Thickness dependence of zone migration with interface kinetics

Student: A flat gold-rich liquid zone sits inside silicon, and a temperature gradient drives it toward the hot side. Why should its speed depend on its thickness w? A thinner zone has a smaller temperature difference across it, but silicon also has a shorter way to diffuse.

Lecturer: Those two effects cancel if diffusion is the sole resistance. They stop cancelling once the two faces also resist. Let's set up a model with two unknowns and see.

The hot face dissolves silicon and the cold face grows it. Let c_h and c_c be the silicon concentrations in the liquid at the hot and cold face, in atoms per volume. Let E_h and E_c be the concentrations at which the liquid would be in equilibrium with solid silicon at the temperatures of those faces. The premises are:

(1) The equilibrium concentration rises linearly with temperature, with slope m > 0. The gradient in the liquid is G for every thickness, so E_h − E_c = mGw.
(2) The heater travels with the zone. The face temperatures and w then stay fixed, the state is steady, and E_c is the same for every thickness.
(3) Both face reactions are linear, with coefficients k_d for dissolution and k_g for growth. They have the unit of a speed and are the same for every thickness.
(4) Silicon moves through the liquid by diffusion with constant diffusivity D_l.

I count the diffusive silicon flux J as positive from hot to cold. Three statements then hold for the same J:

J = k_d (E_h − c_h)
J = (D_l/w)(c_h − c_c)
J = k_g (c_c − E_c)

Student: That is a flux. How does it become a speed?

Lecturer: By counting atoms at a face. Take the same atom density C_s in solid and liquid, and let no gold enter the solid. When the hot face advances by dx, it releases C_s dx silicon atoms per area. Of these, c_h dx stay behind to fill the new liquid, and the rest diffuse away. So J = v(C_s − c_h) at the hot face, and in the same way J = v(C_s − c_c) at the cold face.

For the two-unknown model I add premise (5): the differences in liquid concentration are small compared with C* = C_s − E_c. Both balances then become J = vC*.

Student: Then solve it. I want to see the two unknowns, not a resistor picture.

Lecturer: Write g = D_l/w. Equating the fluxes at each face gives

(k_d + g) c_h − g c_c = k_d E_h
−g c_h + (k_g + g) c_c = k_g E_c

The determinant is Δ = k_d k_g + g(k_d + k_g). Solving gives

c_h = [k_d (k_g + g) E_h + g k_g E_c]/Δ
c_c = [g k_d E_h + k_g (k_d + g) E_c]/Δ

Subtract the second from the first. The terms with g cancel, and

c_h − c_c = k_d k_g (E_h − E_c)/Δ.

Multiply by g and divide numerator and denominator by g k_d k_g:

J = (E_h − E_c)/(1/k_d + w/D_l + 1/k_g).

So the resistor picture is a result of the algebra: three resistances in series. Insert E_h − E_c = mGw and J = vC*:

v = v_inf w/(w + L), with v_inf = D_l m G/C* and L = D_l (1/k_d + 1/k_g).

Student: And the cancellation you promised?

Lecturer: Let both k_d and k_g grow without bound. Then L goes to zero and v = v_inf for every w. The driving difference mGw and the diffusion resistance w/D_l are both proportional to w. The face resistances don't shrink with w, so in a thin zone they remain while the driving difference fades. For w much smaller than L the speed tends to

v = v_inf w/L = mGw/[C*(1/k_d + 1/k_g)],

and D_l has dropped out.

Student: Can two concentrations stand for a whole liquid layer? You have left out everything between the faces.

Lecturer: Put intermediate points in. Cut the liquid into n equal slices. Each slice has resistance w/(nD_l), and in the steady state each carries the same J. The concentration drops add up to n · Jw/(nD_l) = Jw/D_l, whatever n is. The continuous layer, with its straight concentration profile, therefore has the same J as the two-point model. Under the five premises, the small model and the general law for a continuous zone agree for every w, k_d and k_g.

Student: Numbers, please.

Lecturer: Here is a model zone. The given gradient is G = 50 K/cm. The assumed parameters are:

D_l = 5 × 10⁻⁵ cm²/s
k_d = 0.02 cm/s
k_g = 0.01 cm/s
m = 4 × 10¹⁹ atoms per cm³ and kelvin
C_s = 5 × 10²² atoms per cm³
E_c = 1.5 × 10²² atoms per cm³

All results below belong to this model. They give C* = 3.50 × 10²² cm⁻³, v_inf = 28.6 nm/s and L = 75 µm.

Take w = 100 µm first. The driving difference is mGw = 2.00 × 10¹⁹ cm⁻³. The three resistances are

1/k_d = 50 s/cm
w/D_l = 200 s/cm
1/k_g = 100 s/cm

Their sum gives J = 5.71 × 10¹⁶ cm⁻² s⁻¹, and division by C* gives v = 16.3 nm/s. Of the driving difference, 14.3 percent is spent at the dissolving face, 57.1 percent in the liquid and 28.6 percent at the growing face.

Now four given thicknesses:

w = 25 µm: 1/w = 400 cm⁻¹, v = 7.14 nm/s, 1/v = 140 s/µm
w = 50 µm: 1/w = 200 cm⁻¹, v = 11.4 nm/s, 1/v = 87.5 s/µm
w = 100 µm: 1/w = 100 cm⁻¹, v = 16.3 nm/s, 1/v = 61.2 s/µm
w = 200 µm: 1/w = 50 cm⁻¹, v = 20.8 nm/s, 1/v = 48.1 s/µm

Student: The speed rises with w, but it isn't proportional to w. Why should I plot reciprocals?

Lecturer: Because the reciprocal of the law is

1/v = 1/v_inf + (L/v_inf)(1/w).

Against 1/w this is a straight line. Its intercept is 1/v_inf = 35 s/µm, and its slope is

L/v_inf = C*(1/k_d + 1/k_g)/(mG) = 2625 s.

The slope doesn't contain D_l, and the intercept doesn't contain k_d or k_g. The plot separates diffusion from face kinetics. The ratio of slope to intercept is L, the thickness at which a zone moves at half of v_inf.

Student: Suppose I have two zones and no value of v_inf. Is that enough?

Lecturer: Yes, if both obey the premises. Multiply the straight line by w:

w/v = (w + L)/v_inf.

The left side is the time the zone needs to travel its own thickness. Subtract this relation for two thicknesses w_a and w_b:

v_inf = (w_b − w_a)/(w_b/v_b − w_a/v_a), and then L = w_a (v_inf/v_a − 1).

For w_a = 25 µm and w_b = 100 µm, the times are 3500 s and 6125 s. They return v_inf = 28.6 nm/s and L = 75 µm, the values we started from.

Student: Then I also know which face is the slow one.

Lecturer: You don't. Exchange k_d and k_g in the law: L is unchanged, so v is unchanged at every thickness. The speeds fix the sum 1/k_d + 1/k_g once C*, m and G are known. What does change is the silicon content of the liquid. From the two face laws, c_h = E_h − J/k_d and c_c = E_c + J/k_g, so

(c_h + c_c)/2 = (E_h + E_c)/2 + (J/2)(1/k_g − 1/k_d).

A slower growing face raises the mean silicon concentration, and a slower dissolving face lowers it.

Student: One more objection. You replaced C_s − c by the constant C* at both faces. The zone moves, and the liquid concentration varies. What does that cost?

Lecturer: Drop premise (5) and keep the others. Let u = C_s − c be the gold concentration, and let x run from the cold face at 0 to the hot face at w. Gold stays in the zone, so its flux vanishes in the frame that moves with the zone:

−D_l du/dx − vu = 0, hence u(w) = u(0) exp(−vw/D_l).

The silicon flux is J = vu at each face. At the cold face, vu(0) = k_g [C* − u(0)], so u(0) = C*/(1 + v/k_g). At the hot face, vu(w) = k_d [u(w) − (C* − mGw)], so u(w) = (C* − mGw)/(1 − v/k_d), with v < k_d.

Put both into the exponential law and take the logarithm. With ε = mGw/C*,

vw/D_l + ln(1 + v/k_g) − ln(1 − v/k_d) = −ln(1 − ε).

To first order in v and ε this reads v(w/D_l + 1/k_g + 1/k_d) = ε, which is the law we had.

Student: And beyond first order?

Lecturer: Solve the logarithmic equation numerically for the thickest zone, w = 200 µm. There ε = 0.00114, and the speed comes out larger than the simple law by 0.059 percent. In this model zone, then, the moving frame and the varying concentration shift the speed by less than a thousandth, while face kinetics lower it from 28.6 nm/s to 20.8 nm/s.

Student: So the thickness dependence comes from the faces, and the small model already contains it.

Lecturer: Under premises (1) to (5), yes: v = v_inf w/[w + D_l(1/k_d + 1/k_g)]. Two face concentrations suffice, because a steady liquid layer enters through its total resistance w/D_l.

The full law is compared here with its two limits, the thin-zone speed v_inf w/L and the constant speed v_inf without face resistance, as functions of w on logarithmic axes. The gradient is held at G = 50 K/cm, with D_l = 5 × 10⁻⁵ cm²/s, k_d = 0.02 cm/s, k_g = 0.01 cm/s and the model's values of m, C_s and E_c. The limits cross at w = L = 75 µm, where the full law gives half of v_inf; thinner zones approach the proportional law, and thicker ones approach v_inf.

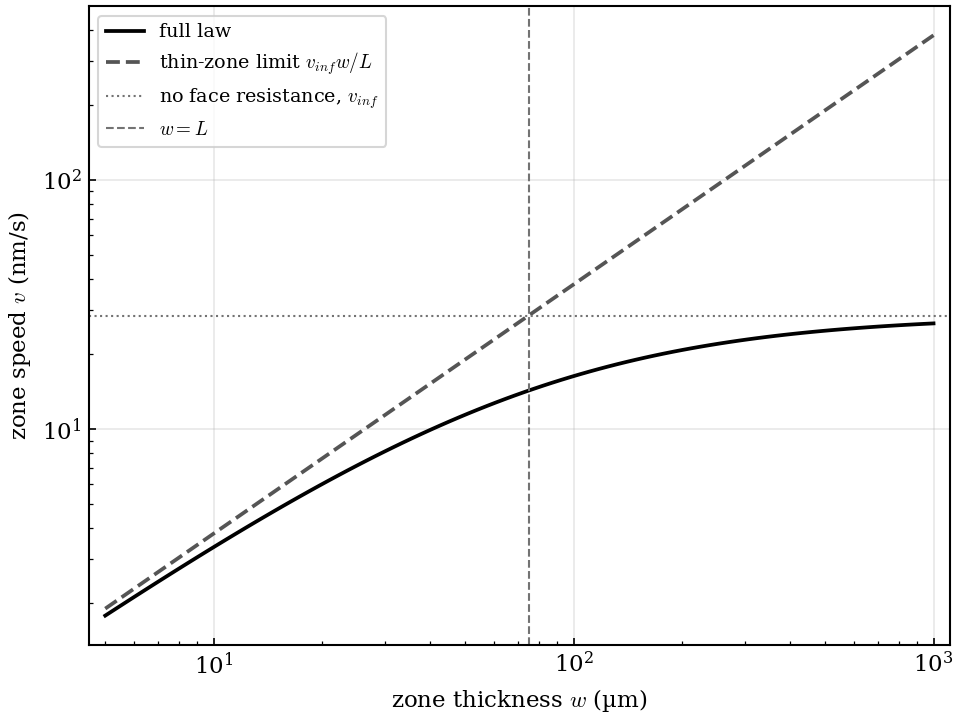

